# Edge contact to three stacked MoS₂ sheets: ladder and continuous line

## Problem and premises

A vertical metal strip touches the edges of $N$ parallel MoS₂ sheets stacked at a pitch $p$. A current $I$ enters the strip at the level of the top sheet and leaves through the sheets. Find the input resistance for $N=3$, and find how much further sheets would lower it.

**The attempt in Section 1 is wrong.** Sections 2 and 3 expose and locate the fault, and Section 4 gives the correct solution.

The premises are these.

1. The current is steady, and all elements are ohmic.
2. Each sheet meets the strip at one node. The nodes are numbered from $n=1$ at the top to $n=N$ at the bottom, and node $n$ has the potential $V_n$.
3. Each sheet forms a branch of resistance $R$, the resistance of its edge interface. Behind the interfaces all sheets are held at a common potential, taken as zero.
4. The strip is a one-dimensional conductor that ends at the bottom sheet. Neighbouring nodes are joined by a link of resistance $r>0$, so there are $N-1$ links.
5. The input resistance of $N$ sheets is $R_N=V_1/I$.

The model gives each sheet the thickness $t=c/2$, that of one of the two layers in the 2H cell. With the compiled lattice constant $c$ = 12.294 Å of bulk 2H-MoS₂ at 300 K (listed by arXiv:1605.07067), this is $t$ = 0.615 nm. The other parameters are assumed, so the numerical results belong to the model.

| Assumed parameter | Symbol | Value |
|---|---|---|
| Specific resistivity of the edge interface | $\rho_c$ | 10⁻⁹ Ω cm² |
| Resistivity of the metal strip | $\rho_m$ | 2 × 10⁻⁴ Ω cm |
| Width of the sheets and of the strip | $W$ | 20 nm |
| Thickness of the strip | $d$ | 2 nm |
| Pitch of the sheets | $p$ | 20 nm |

The interface has the area $Wt$ and the strip has the cross-section $Wd$. Therefore

$$R=\frac{\rho_c}{Wt},\qquad r=\frac{\rho_m\,p}{Wd},\qquad x\equiv\frac rR,\qquad s\equiv\sqrt{x}. \tag{1}$$

The values are $R$ = 8134 Ω, $r$ = 1000 Ω, $x$ = 0.123 and $s$ = 0.351. The width cancels in $x$, so it cancels in every ratio of resistances below.

## 1. The wrong attempt

*The equations labelled W belong to the wrong attempt and do not describe the stack.*

The attempt treats the contact as a continuous transmission line. Let $z$ be the depth below the feed, $V(z)$ the potential of the metal and $J(z)$ the downward current in it. Each sheet is allotted one pitch, so the line has the length $Np$, the series resistance $r/p$ per unit length and the shunt conductance $1/(Rp)$ per unit length:

$$\frac{dV}{dz}=-\frac rp\,J,\qquad \frac{dJ}{dz}=-\frac{V}{Rp},\qquad 0\le z\le Np. \tag{W1}$$

Eliminating $J$ gives an equation with a transfer length $\lambda$:

$$\frac{d^2V}{dz^2}=\frac{V}{\lambda^2},\qquad \lambda=p\sqrt{\frac Rr}=\frac ps. \tag{W2}$$

No current leaves the lower end, so $J(Np)=0$. With $V_b$ the potential at that end,

$$V(z)=V_b\cosh\frac{Np-z}{\lambda},\qquad J(z)=\frac{V_b}{\sqrt{rR}}\,\sinh\frac{Np-z}{\lambda}. \tag{W3}$$

The ratio $V(0)/J(0)$ is then taken as the input resistance:

$$R_{\rm line}=\sqrt{rR}\,\coth(Ns). \tag{W4}$$

For three sheets, $\lambda$ = 57.0 nm, $\sqrt{rR}$ = 2852 Ω and $Ns$ = 1.052.

**Wrong answer:** $R_{\rm line}$ = 3645 Ω.

## 2. The symptom

Equation (W4) has the dimension of a resistance, and for $r\to0$ it tends to $R/N$, the value for $N$ branches in parallel. Neither of these checks reveals the fault. The following two do.

### One sheet has more resistance than its own branch

For $N=1$ the current enters at the single node and passes straight into the branch. There is no link, so $R_1=R$ whatever the value of $r$. Equation (W4) gives instead

$$R_{\rm line}(N=1)=R\,s\coth s>R,$$

because $\tanh s<s$ for $s>0$. In the model this is 8465 Ω against the required 8134 Ω. The formula charges the contact for metal through which no current flows.

### The answer for three sheets exceeds an upper bound

Let $I_n$ be the current in branch $n$, and let $J_n$ be the downward current in the link from node $n$ to node $n+1$. The dissipated power is

$$P=R\sum_{n=1}^{N}I_n^2+r\sum_{n=1}^{N-1}J_n^2. \tag{2}$$

Thomson's principle applies to a network of positive ohmic resistors. Among all current distributions that conserve charge at each node and carry the same terminal current $I$, the actual one dissipates the least power, namely $I^2R_N$. Any trial distribution that conserves charge thus gives an upper bound on $R_N$.

Take equal shares, $I_n=I/N$, which require $J_n=I(N-n)/N$. The sum over the links is

$$\sum_{n=1}^{N-1}\left(\frac{N-n}{N}\right)^2=\frac{(N-1)(2N-1)}{6N}.$$

A lower bound follows from (2) as well: the link term is not negative, and $\sum I_n^2\ge I^2/N$ for any currents that add up to $I$. Together,

$$\frac RN\;\le\;R_N\;\le\;\frac RN+r\,\frac{(N-1)(2N-1)}{6N}. \tag{3}$$

For three sheets the trial currents in the two links are $2I/3$ and $I/3$, and the upper bound is $R/3+5r/9$. The correct answer must lie between 2711 Ω and 3267 Ω. The attempt's 3645 Ω exceeds the upper bound by 378 Ω, so it cannot be the resistance of this network.

## 3. The faulty line

The faulty line is **(W1)**. Equations (W2) to (W4) follow from it correctly, but they describe a different network, in which current leaks out at every depth.

In the stack the current leaves at $N$ separate nodes and is constant between them. Ohm's law for a link and charge conservation at a node read

$$V_n-V_{n+1}=rJ_n,\qquad J_{n-1}-J_n=\frac{V_n}{R}, \tag{4}$$

with $J_0=I$ and $J_N=0$. The first relation holds for the links $n=1,\dots,N-1$ and the second for the nodes $n=1,\dots,N$.

Line (W1) departs from (4) in two ways. First, it replaces differences over one pitch by derivatives, although the pitch in the model is the fraction $p/\lambda$ = 0.351 of the transfer length. Second, it spreads sheet $n$ over the interval from $(n-1)p$ to $np$. The centre of the top sheet then lies half a pitch below the feed, and the line contains $N$ pitches of metal where the stack has $N-1$.

The effect on the dissipation can be seen in the limit of small $r$, where the current leaves uniformly. In the line, $J(z)=I\,(1-z/Np)$, and the metal dissipates

$$\frac rp\int_0^{Np}J^2\,dz=\frac N3\,I^2r.$$

For three sheets this is $I^2r$. In the stack the top sheet takes its third of the current before any metal has been crossed, and the two links dissipate $\tfrac59I^2r$.

Shortening the line does not remove the fault. In terms of the total series resistance $R_s$ and the parallel resistance $R_p=R/N$ of the branches, (W4) reads $\sqrt{R_sR_p}\,\coth\sqrt{R_s/R_p}$ with $R_s=Nr$. Putting $R_s=(N-1)r$ instead gives 3347 Ω for three sheets, which still exceeds the upper bound in (3). The difference equations (4) have to be solved.

## 4. The mended derivation

### Step 1: the node equation

Eliminating the link currents from (4) gives, at an interior node,

$$V_{n-1}-2V_n+V_{n+1}=x\,V_n. \tag{5}$$

At the bottom node $J_N=0$, so that $V_{N-1}-V_N=xV_N$. This has the form (5) if an auxiliary potential is defined by

$$V_{N+1}=V_N. \tag{6}$$

With this definition, (5) holds for $n=2,\dots,N$.

### Step 2: the decay constant

The trial solution $V_n\propto e^{\pm n\theta}$ satisfies (5) if $2\cosh\theta-2=x$, that is, if

$$4\sinh^2\frac\theta2=\frac rR,\qquad \theta=2\,\operatorname{arsinh}\frac s2>0. \tag{7}$$

The quantity $\theta$ is the decay constant per pitch. Since $s=2\sinh(\theta/2)>\theta$, it is smaller than the decay constant $s$ of the line.

### Step 3: the condition at the bottom

The two exponentials are independent, so the general solution of (5) can be written as

$$V_n=A\cosh\left[\left(N+\tfrac12-n\right)\theta\right]+B\sinh\left[\left(N+\tfrac12-n\right)\theta\right].$$

At $n=N$ and $n=N+1$ the arguments are $\theta/2$ and $-\theta/2$. Condition (6) therefore demands $2B\sinh(\theta/2)=0$, so $B=0$ and

$$V_n=A\cosh\left[\left(N+\tfrac12-n\right)\theta\right]. \tag{8}$$

### Step 4: the total current

Adding the node relations in (4) gives $I=\sum_nV_n/R$, which fixes $A$. Put $m=N+1-n$ and use the identity

$$2\sinh\frac\theta2\,\cosh\left[\left(m-\tfrac12\right)\theta\right]=\sinh(m\theta)-\sinh\left[(m-1)\theta\right].$$

The sum from $m=1$ to $m=N$ telescopes, leaving

$$I=\frac AR\,\frac{\sinh(N\theta)}{2\sinh(\theta/2)}. \tag{9}$$

### Step 5: the input resistance

Equation (8) gives $V_1=A\cosh[(N-\tfrac12)\theta]$. Division by (9) yields

$$\boxed{R_N=2R\,\sinh\frac\theta2\;\frac{\cosh\left[\left(N-\tfrac12\right)\theta\right]}{\sinh(N\theta)},\qquad 4\sinh^2\frac\theta2=\frac rR.} \tag{10}$$

Under premises 1 to 5 this holds for every whole number $N\ge1$ and every positive ratio $r/R$.

### Step 6: checks

For $N=1$ the identity $2\sinh(\theta/2)\cosh(\theta/2)=\sinh\theta$ gives $R_1=R$, which removes the first symptom.

An independent check uses series and parallel combination. A new top sheet places $R$ in parallel with the series combination of one link and the previous stack:

$$R_{N+1}=\frac{R\,(r+R_N)}{R+r+R_N}.$$

Starting from $R_1=R$, this gives

$$R_2=R\,\frac{1+x}{2+x},\qquad R_3=R\,\frac{1+3x+x^2}{(1+x)(3+x)}. \tag{11}$$

Both agree with (10) when $x=4\sinh^2(\theta/2)$ is inserted.

### Step 7: the three-sheet contact

In the model, (7) gives $\theta$ = 0.3489, and (10) or (11) gives the result.

**Correct answer:** $R_3$ = 3210 Ω.

This lies between the bounds 2711 Ω and 3267 Ω of (3), which removes the second symptom. By (8) and (9) the share of the current in sheet $n$ is

$$\frac{I_n}{I}=\frac{2\sinh(\theta/2)\,\cosh\left[\left(N+\tfrac12-n\right)\theta\right]}{\sinh(N\theta)}.$$

The top, middle and bottom sheets carry 39.5 %, 32.0 % and 28.5 % of the current.

## 5. The size of the error

### The error for three sheets

Define the error as $\Delta R=R_{\rm line}-R_N$. For the three-sheet model, $\Delta R$ = 435 Ω. **The wrong answer is too high by 13.5 % of the correct one.**

The excess over the parallel value $R/3$ is the part of the input resistance caused by the metal. It is 499 Ω in the ladder and 933 Ω in the line. The attempt overstates this part by a factor of 1.87.

The slip also distorts an interface resistivity inferred from the input resistance. Suppose that $r$ is known and that the correct value of $R_3$ is set equal to (W4), which is then solved for $R$. The root is unique, because both factors in (W4) increase with $R$. It is 6863 Ω instead of 8134 Ω, so by (1) the inferred $\rho_c$ is too low by 15.6 %.

### Where the error comes from

Insert $\cosh[(N-\tfrac12)\theta]=\cosh(N\theta)\cosh(\theta/2)-\sinh(N\theta)\sinh(\theta/2)$ into (10) and use (7). The result is

$$R_N=Z\coth(N\theta)-\frac r2,\qquad Z=R\sinh\theta=\sqrt{rR+\frac{r^2}{4}}. \tag{12}$$

The ladder thus obeys a coth formula too, but it differs from (W4) in the offset, the prefactor and the argument. Subtracting (12) from (W4) separates the three contributions:

$$\Delta R=\frac r2+\left(\sqrt{rR}-Z\right)\coth(Ns)+Z\left[\coth(Ns)-\coth(N\theta)\right]. \tag{13}$$

| Contribution for $N=3$ | Value (Ω) |
|---|---|
| Half link at the feed | 500.0 |
| Prefactor $\sqrt{rR}$ in place of $Z$ | -55.6 |
| Decay constant $s$ in place of $\theta$ | -9.8 |
| Sum | 434.6 |

The half link is the largest contribution, and the other two offset part of it.

### Sign and bound for any number of sheets

The second term of (13) is negative because $Z>\sqrt{rR}$. The third is negative because $s>\theta$ and coth decreases for positive argument. Hence $\Delta R<r/2$.

To show that $\Delta R$ is positive, use the current of the line as a trial distribution for the ladder. Put $J_n=J(np)$ and $I_n=J_{n-1}-J_n$, which conserves charge at each node. By (W1), $I_n$ is the integral of $V/(Rp)$ over the $n$th pitch. The Cauchy–Schwarz inequality, and the fact that $J(z)$ decreases to zero with depth, give respectively

$$RI_n^2\le\int_{(n-1)p}^{np}\frac{V^2}{Rp}\,dz,\qquad rJ_n^2\le\frac rp\int_{(n-1)p}^{np}J^2\,dz.$$

By (W1) the two integrands on the right, with their factors, add up to $-d(VJ)/dz$, whose integral over the whole line is $I^2R_{\rm line}$. The trial power (2) is strictly smaller than this, since the metal of the last pitch has no counterpart among the links. By Thomson's principle $I^2R_N$ is no larger than the trial power. Therefore

$$0<R_{\rm line}-R_N<\frac r2. \tag{14}$$

### Small link resistance

At fixed $N$, expand (12) and (W4) with $\coth y=1/y+y/3+O(y^3)$ and $\theta^2=x+O(x^2)$:

$$R_N=\frac RN+r\left(\frac N3-\frac12+\frac1{6N}\right)+O(Rx^2),\qquad R_{\rm line}=\frac RN+\frac{Nr}{3}+O(Rx^2). \tag{15}$$

The first-order expression for $R_N$ equals the upper bound in (3). The difference of the two expansions is

$$\Delta R=r\left(\frac12-\frac1{6N}\right)+O(Rx^2).$$

For two sheets the first-order metal term is $r/4$, and the line gives $2r/3$. For three sheets it is $5r/9$, and the line gives $r$. As $r\to0$ the line therefore overstates the metal's part by the factors $8/3$ and $9/5$. For three sheets the first-order error is $4r/9$ = 444 Ω, against the full value of 435 Ω.

### When the continuous line is recovered

Dividing (14) by (W4) and writing $u=Ns$ gives

$$\frac{\Delta R}{R_{\rm line}}<\frac s2\tanh(Ns)=\frac{u\tanh u}{2N}. \tag{16}$$

The relative error vanishes as $s=p/\lambda\to0$. At a fixed ratio $u$ of line length to transfer length, the bound falls as $1/N$, so the line is the limit of many closely spaced sheets. With two or three sheets and $u=1$, the step $s$ is $1/2$ or $1/3$, and the bound is 19 % or 13 %.

Adding sheets at fixed $r/R$ leaves $s$ unchanged and does not lead to this limit. For $N\to\infty$, (12) gives

$$R_\infty=Z-\frac r2=R\left(1-e^{-\theta}\right), \tag{17}$$

whereas the line tends to $\sqrt{rR}=2R\sinh(\theta/2)=e^{\theta/2}R_\infty$. The table shows both resistances for the model's $r$ and $R$.

| $N$ | Ladder $R_N$ (Ω) | Line, wrong (Ω) | $\Delta R/R_N$ (%) |
|---|---|---|---|
| 1 | 8134 | 8465 | 4.1 |
| 2 | 4303 | 4713 | 9.5 |
| 3 | 3210 | 3645 | 13.5 |
| 4 | 2774 | 3219 | 16.0 |
| 6 | 2485 | 2938 | 18.2 |
| $\infty$ | 2396 | 2852 | 19.1 |

## 6. How much further sheets help

Subtracting (17) from (12) and using $\coth y-1=2/(e^{2y}-1)$ gives the relative distance from the limiting resistance:

$$\frac{R_N-R_\infty}{R_\infty}=\frac{1+e^{\theta}}{e^{2N\theta}-1}. \tag{18}$$

The right side decreases with $N$, so each added sheet lowers the input resistance, but the resistance stays above $R_\infty$. For $N\theta\ll1$, (15) shows that $R_N$ is close to $R/N$, and doubling the number of sheets nearly halves it. For $N\theta\gg1$, (18) shows that the remaining excess decays as $e^{-2N\theta}$. The change from one behaviour to the other occurs at $N\theta$ of about one. In the limit of small $\theta$, the excess (18) is 31 % at $N\theta=1$ and 3.7 % at $N\theta=2$.

The ladder's resistance first follows the parallel value $R/N$, then bends away from it around $N\theta=1$ and levels off at $R_\infty$ = 2396 Ω. The figure shows it against $N$ for the model's $R$ = 8134 Ω and $r$ = 1000 Ω, drawn as a smooth curve although only whole $N$ describe a stack. The wrong result (W4) lies above it throughout, by less than $r/2$, and the gap does not close as sheets are added.

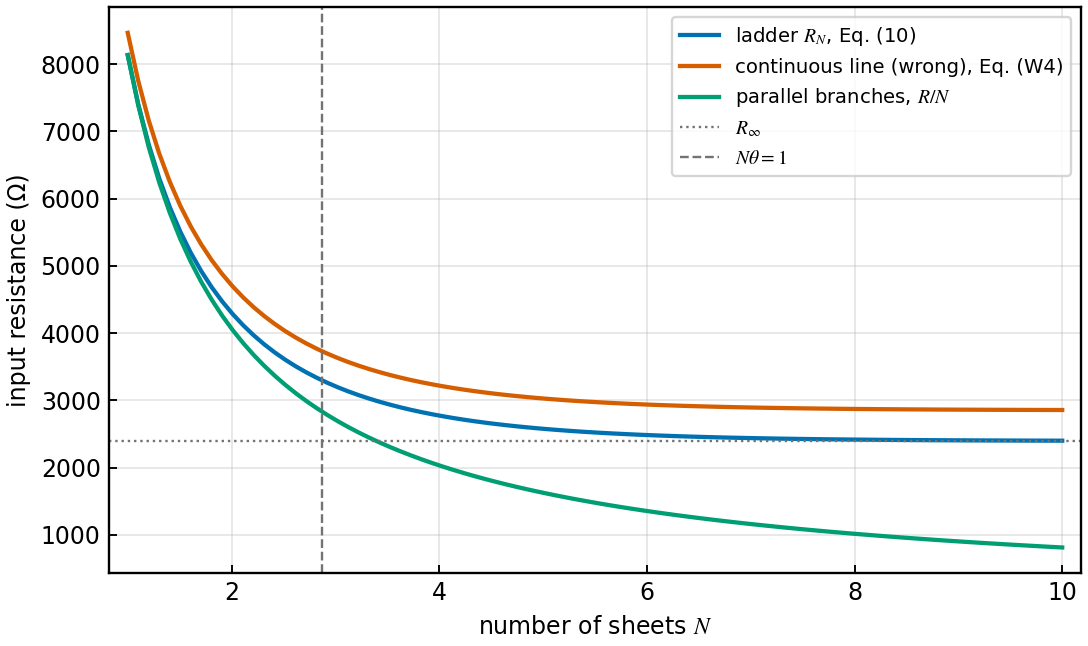

The three-sheet model has $N\theta$ = 1.05 and lies at this crossover. The second sheet lowers the input resistance by 47.1 %, the third by a further 25.4 %, and a fourth would lower it by 13.6 %, each relative to the preceding value. An unlimited number of further sheets would take it from 3210 Ω to 2396 Ω, a reduction of 25.4 %.